\section*{Coulson charge and bond-order matrix: energy derivatives and sum rules}

\subsection*{Statement}

Take one orthonormal $\pi$ basis function per atom and a real symmetric H\"uckel matrix with $H_{rr}=\alpha_r$ and $H_{rs}=H_{sr}=\beta_{rs}$. Its real orthonormal orbitals have coefficients $c_{rk}$, energies $\varepsilon_k$ and occupations $0\le n_k\le2$. Define
\begin{equation}
P_{rs}=\sum_k n_k c_{rk}c_{sk},\qquad E=\sum_k n_k\varepsilon_k .
\end{equation}
The charge $q_r=P_{rr}$ counts $\pi$ electrons on atom $r$; the bond orders are $p_{rs}=P_{rs}$ for $r\ne s$. A shell comprises all orbitals of one energy. Let the electrons of each shell be shared equally among its orbitals. Then $P$ has every symmetry of $H$, and for $N$ electrons
\begin{equation}\label{eq:energy}
E=\sum_r q_r\alpha_r+2\sum_{r<s}p_{rs}\beta_{rs},
\end{equation}
\begin{equation}\label{eq:deriv}
q_r=\frac{\partial E}{\partial\alpha_r},\qquad
p_{rs}=\frac12\frac{\partial E}{\partial\beta_{rs}},
\end{equation}
\begin{equation}\label{eq:sum}
\sum_r q_r=N,\qquad
\sum_{s\ne r}p_{rs}^2=q_r(2-q_r)-\sum_k n_k(2-n_k)c_{rk}^2 .
\end{equation}
The derivatives are taken at fixed occupations, even when the variation splits a shell. For closed shells, where each $n_k$ is 0 or 2, $P^2=2P$ and the last sum vanishes.

For benzene, number the atoms around the ring and put $\theta_r=(r-1)\pi/3$, $\alpha_r=\alpha$, and $\beta_{rs}=\beta<0$ for neighbours, zero otherwise. The levels are $\alpha+2\beta\cos(m\pi/3)$ with $m=0,\pm1,\pm2,3$. The three lowest orbitals are
\begin{equation}
a_r=\frac1{\sqrt6},\qquad
u_r=\frac{\cos(\theta_r-\varphi)}{\sqrt3},\qquad
v_r=\frac{\sin(\theta_r-\varphi)}{\sqrt3},
\end{equation}
with $a$ at $\alpha+2\beta$ and both $u$ and $v$ at $\alpha+\beta$, for any angle $\varphi$. Filling all three doubly gives
\begin{equation}
P^0_{rs}=\frac13+\frac23\cos(\theta_r-\theta_s),
\end{equation}
so $q_r=1$, $p_{12}=2/3$, $p_{13}=0$ and $p_{14}=-1/3$. The closed-shell sum rule reads $2(2/3)^2+(-1/3)^2=1$.

\subsection*{A wrong attempt}

The following calculation of the charges and bond orders of the benzene cation, with $H$ unchanged, is wrong.

Choose $\varphi=0$ and remove one electron from $u$, a highest occupied orbital:
\begin{equation}\label{eq:fault}
(n_a,n_u,n_v)=(2,1,2),\qquad
P^{\mathrm w}_{rs}=P^0_{rs}-u_ru_s\qquad\text{(wrong)}.
\end{equation}
With $u=(1,\tfrac12,-\tfrac12,-1,-\tfrac12,\tfrac12)/\sqrt3$ this yields
\begin{equation}
q_1=\frac23,\quad q_2=\frac{11}{12},\quad
p_{12}=\frac12,\quad p_{23}=\frac34,\quad p_{14}=0
\qquad\text{(wrong)}.
\end{equation}
The regular ring appears to have two kinds of atom and two kinds of bond.

\subsection*{The symptom}

Rotating the ring by one atom leaves $H$ unchanged, yet $q_1\ne q_2$ and $p_{12}\ne p_{23}$. Moreover, the same recipe with general $\varphi$ gives $q_1=1-\tfrac13\cos^2\varphi$: the charge runs from $2/3$ to $1$ with an arbitrary choice of basis. Checking $N=5$ and $E=5\alpha+7\beta$ reveals nothing, because $u$ and $v$ are normalised and have equal energy.

\subsection*{The faulty line}

Equation~\eqref{eq:fault} gives different occupations to two orbitals of one shell. It describes one arbitrarily selected member of a degenerate set of ground states. The equal-weight average over the hole in $u$ and the hole in $v$ requires $n_u=n_v=3/2$.

\subsection*{Mended derivation}

Let $\Pi_g$ project onto shell $g$, with energy $\varepsilon_g$ and common occupation $n_g$. Then
\begin{equation}
H=\sum_g\varepsilon_g\Pi_g,\qquad
P=\sum_g n_g\Pi_g,\qquad
\Pi_g\Pi_{g'}=\delta_{gg'}\Pi_g .
\end{equation}
Each projector is independent of the basis within its shell and commutes with every matrix that commutes with $H$. Hence $P$ has the symmetry of $H$. Taking traces gives $\operatorname{Tr}P=N$ and $\operatorname{Tr}(PH)=E$, which written out is Eq.~\eqref{eq:energy}.

Now vary a parameter $\lambda$ and write $H'=\partial H/\partial\lambda$. By first-order degenerate perturbation theory, the slopes of the levels emerging from shell $g$ are the eigenvalues of $H'$ restricted to that shell. Their sum is $\operatorname{Tr}(\Pi_gH')$. Since they carry the same occupation,
\begin{equation}
\frac{\partial E}{\partial\lambda}
=\sum_g n_g\operatorname{Tr}(\Pi_gH')=\operatorname{Tr}(PH').
\end{equation}
The parameter $\alpha_r$ occurs once in $H$ and $\beta_{rs}$ twice, which proves Eq.~\eqref{eq:deriv}. Finally,
\begin{equation}
2P-P^2=\sum_g n_g(2-n_g)\Pi_g .
\end{equation}
Its diagonal, with $(P^2)_{rr}=q_r^2+\sum_{s\ne r}p_{rs}^2$, gives the second rule in Eq.~\eqref{eq:sum}. For closed shells the right side is zero.

For the cation,
\begin{equation}
P_{rs}=2a_ra_s+\frac32(u_ru_s+v_rv_s)
=\frac13+\frac12\cos(\theta_r-\theta_s),
\end{equation}
independent of $\varphi$. Thus $q_r=5/6$, $p_{12}=7/12$, $p_{13}=1/12$ and $p_{14}=-1/6$. Both sides of the bond-order sum rule equal $13/18$, the open-shell term subtracted being $1/4$.

\subsection*{Size of the error}

Subtraction gives
\begin{equation}
P^{\mathrm w}_{rs}-P_{rs}=-\frac12(u_ru_s-v_rv_s)
=-\frac16\cos(\theta_r+\theta_s-2\varphi),
\end{equation}
so any element can be wrong by up to $1/6$. For $\varphi=0$:

\begin{center}
\begin{tabular}{lcccc}
 & Benzene & Cation, wrong & Cation, averaged & Relative error (magnitude)\\
\hline
$q_1$ & $1$ & $2/3$ & $5/6$ & 20.0\,\%\\
$q_2$ & $1$ & $11/12$ & $5/6$ & 10.0\,\%\\
$p_{12}$ & $2/3$ & $1/2$ & $7/12$ & 14.3\,\%\\
$p_{23}$ & $2/3$ & $3/4$ & $7/12$ & 28.6\,\%\\
$p_{14}$ & $-1/3$ & $0$ & $-1/6$ & 100.0\,\%\\
\end{tabular}
\end{center}

The slip makes $p_{23}$ rise on ionisation, whereas the averaged value falls.

It also affects the derivative. Shifting $\alpha_1$ by $\delta$ moves $u$ (at $\varphi=0$) by $\delta/3$ to first order and leaves $v$ in place. The lowest-energy filling puts the hole in the upper level, so its energy has slope $2/3$ as $\delta\to0^+$ and slope $1$ as $\delta\to0^-$. The wrong charge $q_1=2/3$ is therefore a one-sided slope at a kink. The mean of the two slopes, $5/6$, is the derivative of the shell-averaged energy in Eq.~\eqref{eq:deriv}.

The energy change of the cation, $E(\delta)-E(0)$, less the linear term $5\delta/6$, is plotted against $\delta$ in units of $|\beta|$, with all other elements of $H$ held fixed. The shell-averaged curve is smooth and flat at $\delta=0$, as $q_1=5/6$ requires, whereas the lowest-energy filling has a kink there. The straight line belonging to the wrong charge $q_1=2/3$ is tangent to the kinked curve only on the side $\delta>0$.

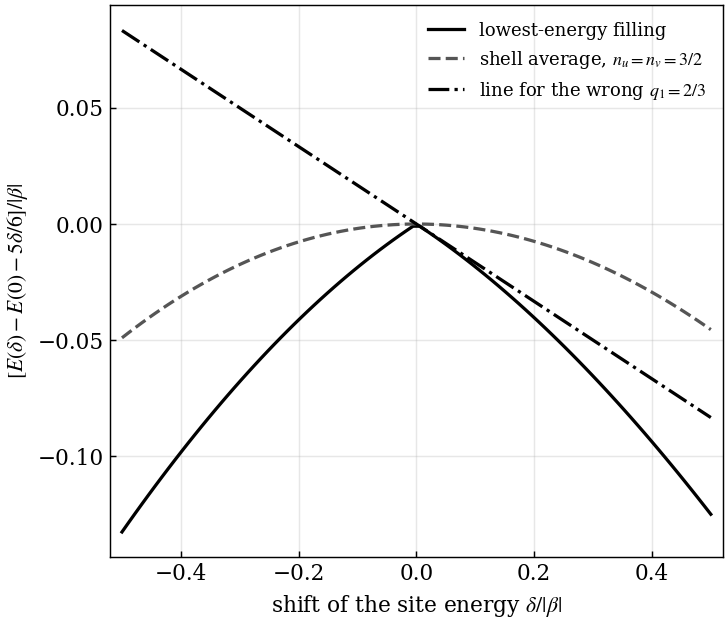

